# Terrace nucleation when the steps are not perfect sinks

**Student:** The critical terrace width is quoted as

$$L_0=\left(\frac{120\,D}{s\,F\,N_0}\right)^{1/6}.$$

It assumes that every step swallows any adatom that reaches it. On a surface crowded with hydrogen, why should I believe that?

**Lecturer:** Let us find where the assumption sits, then drop it. First the conventions. $F$ is the number of adatoms supplied per area and time, $N_0$ the number of sites per area, and $n$ the adatom density. The diffusivity $D$ is that of a single adatom with hydrogen present. Dimers form at the rate $sDn^2$ per area, with a constant capture number $s$, and they never break up.

**Student:** And the other premises?

**Lecturer:** Straight parallel steps at $x=0$ and $x=L$, isotropic diffusion, a uniform supply and no desorption. The density is stationary, step motion is left out of the diffusion equation, and so is the loss of adatoms to nuclei. Then

$$D\,n''(x)+F=0 .$$

Integrating twice leaves two constants, and the steps must fix them. Perfect sinks mean $n(0)=n(L)=0$, so

$$n(x)=\frac{F}{2D}\,x(L-x).$$

That is where your assumption enters: in the two boundary conditions.

**Student:** Where does the sixth power come from?

**Lecturer:** The mean of $x^2(L-x)^2$ over the terrace is $L^4/30$. The mean dimer rate per area is therefore

$$sD\,\overline{n^2}=\frac{sF^2L^4}{120\,D}.$$

Multiply by the area $L^2$ and by the time $N_0/F$ for one monolayer. The number of nuclei is

$$\mathcal N_0(L)=\frac{s\,F\,N_0\,L^6}{120\,D},$$

and $\mathcal N_0=1$ gives $L_0$. Below this width the criterion assigns the terrace to step flow, above it to terrace nucleation.

## What hydrogen does at the edge

**Student:** Now the hydrogen. It slows diffusion, and that is already in $D$. If you also make it block the steps, aren't you counting it twice?

**Lecturer:** A lattice model settles that. Take a square lattice of spacing $a$, so $N_0=1/a^2$. Without hydrogen, an adatom hops in each of the four directions at a rate $\Gamma_0$. Let a terrace site be blocked with probability $\theta$ and a site at the step with probability $\theta_s$, drawn afresh for each attempted hop. The hop rates are then

$$\Gamma=\Gamma_0(1-\theta),\qquad \Gamma_s=\Gamma_0(1-\theta_s),$$

on the terrace and into the step, and $D=a^2\Gamma$. An atom that enters the step stays there.

Number the columns of sites from the step, with the step itself as column 0. Per length of step, the last terrace column delivers atoms at the rate $\Gamma_s a\,n_1$. Between two terrace columns the net current towards the step is $\Gamma a\,(n_{j+1}-n_j)$. Define a continued density $n_0$ at the step so that the terrace expression gives the correct delivery:

$$\Gamma(n_1-n_0)=\Gamma_s n_1 .$$

Solve for $n_0$:

$$n_0=\left(\frac{\Gamma}{\Gamma_s}-1\right)(n_1-n_0).$$

**Student:** And in the continuum $n_1-n_0$ becomes $a\,n'(0)$.

**Lecturer:** Yes, for a density that varies slowly from column to column. So

$$n(0)=\lambda\,n'(0),\qquad \lambda=a\left(\frac{1-\theta}{1-\theta_s}-1\right)=a\,\frac{\theta_s-\theta}{1-\theta_s}.$$

At the other edge, $n(L)=-\lambda\,n'(L)$. The length $\lambda$ says how far behind the step the tangent to the density reaches zero.

**Student:** So if hydrogen covers steps and terraces equally, $\lambda=0$?

**Lecturer:** Exactly, and that answers the double counting. Equal blocking slows the approach and the entry by the same factor, which $D$ already contains. High coverage by itself leaves the perfect-sink condition intact in this model. The contrast between step and terrace breaks it.

**Student:** What if the steps are less covered than the terrace?

**Lecturer:** Then $\lambda$ is negative, but $\Gamma/\Gamma_s>0$ keeps it above $-a$. From here on I take $\theta_s>\theta$, hence $\lambda>0$.

## The corrected width

**Student:** Do we have to solve the diffusion problem again?

**Lecturer:** We add a constant. The curvature is unchanged, and the slope of the old solution at $x=0$ is $FL/(2D)$. The new condition therefore requires $n(0)=FL\lambda/(2D)$, and symmetry gives the same value at $x=L$:

$$n(x)=\frac{F}{2D}\left[x(L-x)+L\lambda\right].$$

Now square and average. The mean of $x(L-x)$ is $L^2/6$, so the cross term is $2(L^2/6)(L\lambda)=L^3\lambda/3$. Together,

$$\overline{n^2}=\frac{F^2L^4}{120D^2}\left[1+\frac{10\lambda}{L}+\frac{30\lambda^2}{L^2}\right].$$

The condition of one nucleus becomes

$$L_c^6\left[1+\frac{10\lambda}{L_c}+\frac{30\lambda^2}{L_c^2}\right]=L_0^6 .$$

**Student:** A factor of 10 in front of $\lambda/L$? I expected a small edge effect.

**Lecturer:** The edge condition acts everywhere. It lifts the density across the whole terrace by the same amount, and the dimer rate contains the square. But now look at the width. Put $L_c=L_0+\delta$ and keep first order in $\lambda/L_0$. The bracketed condition gives $6\delta/L_0+10\lambda/L_0=0$, so

$$\boxed{L_c\simeq L_0-\frac{5}{3}\lambda}$$

The sixth power divides the factor of 10 by 6.

**Student:** You made both edges equally bad. Suppose one of them remains a perfect sink.

**Lecturer:** Put $\lambda$ at $x=0$ and zero density at $x=L$. To first order the added term in the bracket is $\lambda(L-x)$ instead of $\lambda L$. Its cross term averages to

$$\frac{2\lambda}{L}\int_0^L x(L-x)^2\,dx=\frac{L^3\lambda}{6},$$

half of the previous value. The shift is then $-5\lambda/6$. Each edge contributes its own half.

## Numbers for a small miscut

**Student:** Fine. Is the shift worth the trouble for Si(001) miscut by 0.1°, grown from SiH₄ at 600 °C?

**Lecturer:** We need a model surface, because $\lambda$ depends on two coverages. These are its assumed parameters:

| Assumed parameter | Value |
|---|---|
| site spacing $a$ | 0.4 nm |
| step height $h_s$ | 0.14 nm |
| attempt frequency $\nu$ | 10¹³ s⁻¹ |
| hopping barrier $E$ | 0.7 eV |
| capture number $s$ | 3 |
| terrace coverage $\theta$ | 0.8 |
| step coverage $\theta_s$ | 0.95 |

The free hop rate per direction is $\Gamma_0=\nu\exp(-E/k_BT)$. With the terrace blocking included, $D=a^2\Gamma_0(1-\theta)$ is 2.92 × 10⁻⁷ cm²/s. Let the growth rate $r=F/N_0$ be 0.1 monolayers per second.

The perfect-sink formula gives $L_0$ = 25.9 nm. The coverages give $\lambda$ = 1.20 nm, so the first correction is −2 nm, or −7.74 % of $L_0$.

**Student:** You stopped at first order. Can I trust that?

**Lecturer:** Solve the full condition and compare:

| Treatment of the steps | Critical width |
|---|---|
| perfect sinks | 25.9 nm |
| first correction | 23.9 nm |
| full quadratic bracket | 24.0 nm |

The last two agree to within one percent.

The first correction starts along the full solution and then drops ever further below it, so it exaggerates the narrowing when $\lambda$ is no longer small compared with $L_0$. Our model surface, at $\lambda/L_0$ = 0.046, lies where the two curves are still close. Both are plotted as $L_c/L_0$ against $\lambda/L_0$, the only parameter left in the condition once lengths are measured in units of $L_0$.

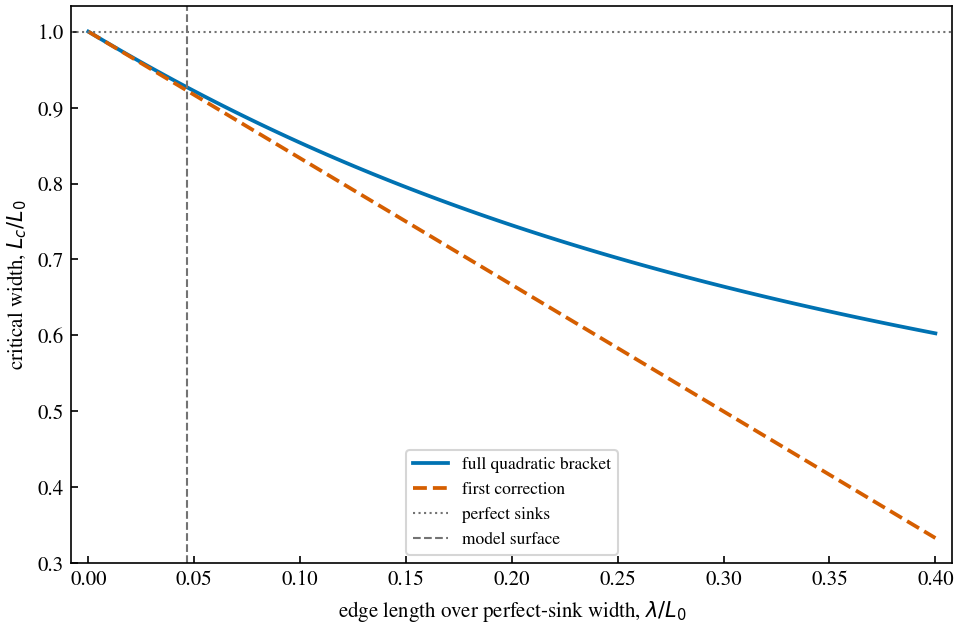

**Student:** And what is the actual terrace width?

**Lecturer:** For equally spaced steps of equal height it is $W=h_s/\tan\alpha$, with $\alpha$ the miscut angle. That gives 80.2 nm, which is above all three critical widths. At this growth rate the model puts the surface on the nucleation side, with or without the correction.

**Student:** Then the correction changes nothing!

**Lecturer:** It does not change the verdict at this growth rate. But the miscut fixes the width, so ask a different question: at which growth rate does this terrace reach the boundary? Hold $D$, $\theta$ and $\theta_s$ fixed and set $L_c=W$. Then

$$r_c=\frac{120\,D}{s\,N_0^2\,W^6}\left[1+\frac{10\lambda}{W}+\frac{30\lambda^2}{W^2}\right]^{-1}.$$

Perfect sinks give 1.12 × 10⁻⁴ monolayers per second. The full bracket lowers this to 9.69 × 10⁻⁵, a reduction of 13.5 %. The first-order estimate of the reduction is $10\lambda/W$, or 15.0 %.

**Student:** So the same $\lambda$ looks different depending on what I ask.

**Lecturer:** Yes. The width absorbs a change in nucleation rate through a sixth root. The critical growth rate takes the whole change.

## Can the correction be hidden in $D$?

**Student:** One last attempt. I could keep the old formula and fit a smaller $D$. Who would notice?

**Lecturer:** Someone who compares two terrace widths. At fixed $F$, a smaller $D$ multiplies $\mathcal N_0(L)$ by the same factor at every width. The edge correction multiplies it by

$$B(L)=1+\frac{10\lambda}{L}+\frac{30\lambda^2}{L^2},$$

which falls as $L$ grows. In our model $B$ is 1.53 at $L=L_0$ and 1.16 at $L=W$. No single fitted $D$ reproduces both.

**Student:** And if the steps are almost sealed?

**Lecturer:** Then $\lambda\gg L_c$, and the last term in the bracket dominates. The condition reduces to $30\lambda^2L_c^4=L_0^6$, hence

$$L_c\to\left(\frac{4D}{s\,F\,N_0\,\lambda^2}\right)^{1/4}.$$

At fixed $D$ and $\lambda$, the exponent of the flux changes from $-1/6$ to $-1/4$. The density is then nearly flat across the terrace, and its level is set by entry into the steps.

**Student:** So for the surface we calculated, I subtract $5\lambda/3$ from the width, and before I blame hydrogen I ask whether it blocks the steps more than the terraces.

**Lecturer:** Yes. Under the stated premises, the coverage contrast sets $\lambda$, and $\lambda/L_0$ tells you whether the first correction will do.